Dear colleague,

The three-state formula for boron–oxygen degradation and regeneration assumes that a steady lamp means steady rate constants. If regeneration is driven by the excess carriers, the degraded defects remove the very carriers that regenerate them, and the rate changes as the sample degrades. I derive here the first correction from this feedback and evaluate it for a model boron-doped Czochralski solar cell illuminated at 25 °C.

**Where the assumption enters**

Let $A$, $B$ and $C$ be the fractions of a fixed number of defects in the annealed, degraded and regenerated states, with $A+B+C=1$ and $A=1$ at $t=0$. Take positive rates $a$ for A → B, $b$ for B → A and $c$ for B → C, and let C be stable. With a dot for the time derivative,

$$\dot A=-aA+bB,\qquad \dot B=aA-(b+c)B. \tag{1}$$

I keep $a$ and $b$ constant throughout. Differentiating the second equation and eliminating $A$ gives

$$\ddot B+S\dot B+acB=-\dot c\,B,\qquad S=a+b+c.$$

The assumption enters here as $\dot c=0$, which removes the right side and makes the coefficients constant. An exponential $e^{-\lambda t}$ is then a solution if $\lambda^2-S\lambda+ac=0$. The initial conditions $B(0)=0$ and $\dot B(0)=a$ select

$$B_0(t)=\frac{a\,(e^{-st}-e^{-ft})}{f-s},\qquad f,s=\frac{S\pm\sqrt{S^2-4ac}}{2}, \tag{2}$$

where the subscript 0 marks constant rates. The roots obey $f+s=S$ and $fs=ac$. The quadratic equals $-ab<0$ at $\lambda=a$, so $s<a<f$. The curve peaks at $t_p=\ln(f/s)/(f-s)$.

**Dropping the assumption**

My model cell is at open circuit, with a constant generation rate $G$ and a uniform excess carrier density $\Delta n$ that follows $B$ instantly. States A and C cause no recombination. The background lifetime is $\tau_0$, and state B adds a recombination rate $B/\tau_B$, with $\tau_0$ and $\tau_B$ independent of $\Delta n$. The balance $G=\Delta n\,(1/\tau_0+B/\tau_B)$ gives

$$\Delta n=\frac{n_0}{1+\kappa B},\qquad n_0=G\tau_0,\qquad \kappa=\frac{\tau_0}{\tau_B}. \tag{3}$$

I assume that the regeneration rate is proportional to $\Delta n$. From now on $c$ means its value at $\Delta n=n_0$, and $S$, $f$, $s$ and $B_0$ are formed with that value. The equation for $A$ is unchanged, and the one for $B$ becomes

$$\dot B=aA-bB-\frac{cB}{1+\kappa B}. \tag{4}$$

For $\kappa<1$ the last term can be expanded as $-cB+\kappa cB^2-\dots$. Put $A=A_0+\kappa A_1+\dots$ and $B=B_0+\kappa B_1+\dots$. The terms of first order in $\kappa$ satisfy

$$\dot A_1=-aA_1+bB_1,\qquad \dot B_1=aA_1-(b+c)B_1+cB_0^2,$$

with $A_1(0)=B_1(0)=0$. These are the constant-rate equations with a source $cB_0^2$ feeding state B. Their response to a unit amount placed in B is the combination of the two exponentials that has $g(0)=1$ and $\dot g(0)=-(b+c)$:

$$g(t)=\frac{(a-s)\,e^{-st}+(f-a)\,e^{-ft}}{f-s}.$$

Adding the responses to the source at all earlier times gives the first correction,

$$B_1(t)=c\int_0^t g(t-u)\,B_0(u)^2\,du. \tag{5}$$

Because $s<a<f$, both weights in $g$ are positive, and they sum to one, so $0<g\le1$. With $B_0\le1$ this gives $0<B_1\le ct$ for $t>0$. To first order, then, the feedback raises the degraded fraction, by at most $\kappa ct$.

The square $B_0^2$ contains the decay rates $2s$, $f+s$ and $2f$. Each convolution of two exponentials gives

$$E(\lambda,\mu)=\frac{e^{-\lambda t}-e^{-\mu t}}{\mu-\lambda},$$

which is read as $te^{-\lambda t}$ when $\mu=\lambda$. The integral (5) is therefore

$$B_1(t)=\frac{ca^2}{(f-s)^3}\left[(a-s)H_s+(f-a)H_f\right], \tag{6}$$

$$H_\lambda=E(\lambda,2s)-2E(\lambda,f+s)+E(\lambda,2f).$$

**What changes in your curve**

The peak height rises by $\kappa B_1(t_p)$. The displacement of the peak does not contribute to its height at this order, because $\dot B_0(t_p)=0$.

Let $t_h>t_p$ be the half-recovery time, counted from the start of illumination, at which $B_0$ has fallen to half its peak. Requiring the corrected curve to reach half of its own peak at $t_h+\delta t_h$, and expanding to first order, gives

$$\delta t_h=\kappa\,\frac{B_1(t_h)-\tfrac12B_1(t_p)}{|\dot B_0(t_h)|}. \tag{7}$$

At late times $H_f$ decays faster than $e^{-st}$, while

$$e^{st}H_s\to\frac1s-\frac2f+\frac1{2f-s}=\frac{2(f-s)^2}{fs\,(2f-s)}.$$

Using $fs=ac$, the tail to first order is

$$B\simeq\frac{a}{f-s}\left[1+\frac{2\kappa(a-s)}{2f-s}\right]e^{-st}. \tag{8}$$

The final decay rate is still $s$, and the amplitude in front of the exponential is larger.

The area under $B(t)$, which is the mean time a defect spends degraded, follows from a sum rule. Since $\dot C=cB/(1+\kappa B)\ge cB/(1+\kappa)$ and $C\le1$, the time integral of $B$ is finite. The equation for $A$ then makes the integral of $A$ finite too, so the decreasing sum $A+B$ tends to zero and $C\to1$. Hence, for every $\kappa\ge0$,

$$\int_0^\infty\frac{B\,dt}{1+\kappa B}=\frac1c. \tag{9}$$

Expanding the integrand and using $\int_0^\infty B_0^2\,dt=a/(2cS)$, which follows from (2), I find to first order

$$\int_0^\infty B\,dt=\frac1c\left(1+\frac{\kappa a}{2S}\right). \tag{10}$$

**The size in the model cell**

For the illuminated cell at 25 °C I assume the rates $a$ = 3 × 10⁻⁵ s⁻¹, $b$ = 5 × 10⁻⁷ s⁻¹ and $c$ = 3 × 10⁻⁷ s⁻¹, and the lifetimes $\tau_0$ = 0.1 ms and $\tau_B$ = 0.4 ms. Temperature, doping and light intensity enter through these assumed values, so the results below belong to the model. They give $\kappa$ = 0.25, $1/f$ = 0.379 days and $1/s$ = 39.2 days, with the peak at $t_p$ = 1.78 days.

| Quantity | Constant rates | First correction | Relative change |
|---|---|---|---|
| Peak degraded fraction | 0.940 | +0.00710 | 0.755 % |
| Half-recovery time, (7) | 29.4 days | +4.69 days | 16.0 % |
| Tail amplitude, (8) | 0.993 | +0.243 | 24.5 % |
| Mean time degraded, (10) | 38.6 days | +4.70 days | 12.2 % |

The peak changes by less than one percent, because it is reached early: the bound $\kappa ct_p$ on its rise is 0.0115. The relative change of the half-recovery time is more than ten times that of the peak height.

**The size of the higher orders**

I can sum all orders in $\kappa$ in the limit $c/(a+b)\to0$ at fixed $ct$; this ratio is 0.00984 in the model. In that limit A and B stay in balance, so that $B=p\,(A+B)$ with $p=a/(a+b)$, and recovery starts from $B=p$. Adding the equations for $A$ and $B$ gives $\dot B=-pcB/(1+\kappa B)$, whose integral is

$$\ln\frac pB+\kappa\,(p-B)=pct. \tag{11}$$

Setting $B=p/2$ gives the half-recovery time $\ln2/(pc)+\kappa/(2c)$. In this limit the delay is linear in $\kappa$, with no higher terms. It amounts to 4.82 days, against the 4.69 days of (7) at finite $c$.

The illumination time $t$ runs along the horizontal axis of the figure, which shows the degraded fraction for the assumed rates and $\kappa$ = 0.25. The first-order curve rises almost together with $B_0$ and then recovers later, so that the half-recovery time moves from 29.4 to 34.0 days. The all-orders curve of (11) omits the initial rise and starts at $p$ = 0.984, but it stays close to the first-order curve during the recovery.

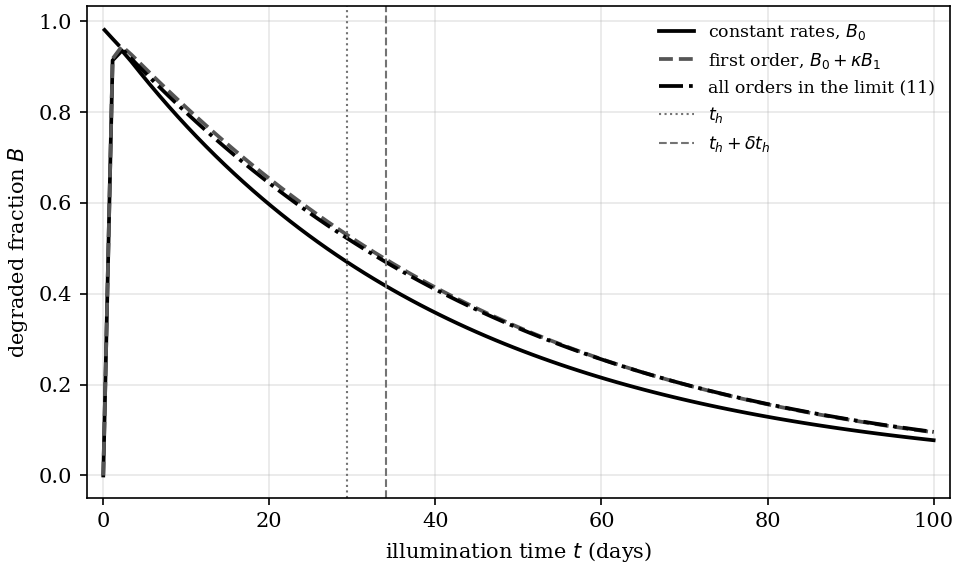

At late times (11) gives $B\simeq p\,e^{\kappa p}e^{-pct}$. The first-order factor $1+\kappa p$ agrees with (8), where $s\to0$ and $f\to a+b$. The full increase of the tail amplitude in this limit is 27.9 %, of which the first order supplies 24.6 %.

**How you can test it**

By (3), your carrier density gives the signal $y=n_0/\Delta n-1=\kappa B$. In the limit of (11), its instantaneous decay time during recovery is

$$-\frac{y}{\dot y}=\frac{1+y}{pc}.$$

Plotted against $y$, this is a straight line whose slope equals its intercept, whereas constant rates give a horizontal line at $1/(pc)$. In the model the decay time falls from 48.9 to 39.2 days as the cell recovers.

You can also switch the feedback off by raising the generation rate in proportion to $1+\kappa B$, which holds $\Delta n$ at $n_0$. The model cell needs 23.5 % more generation at the peak. The regeneration rate is then constant, and (2) holds for any $\kappa$.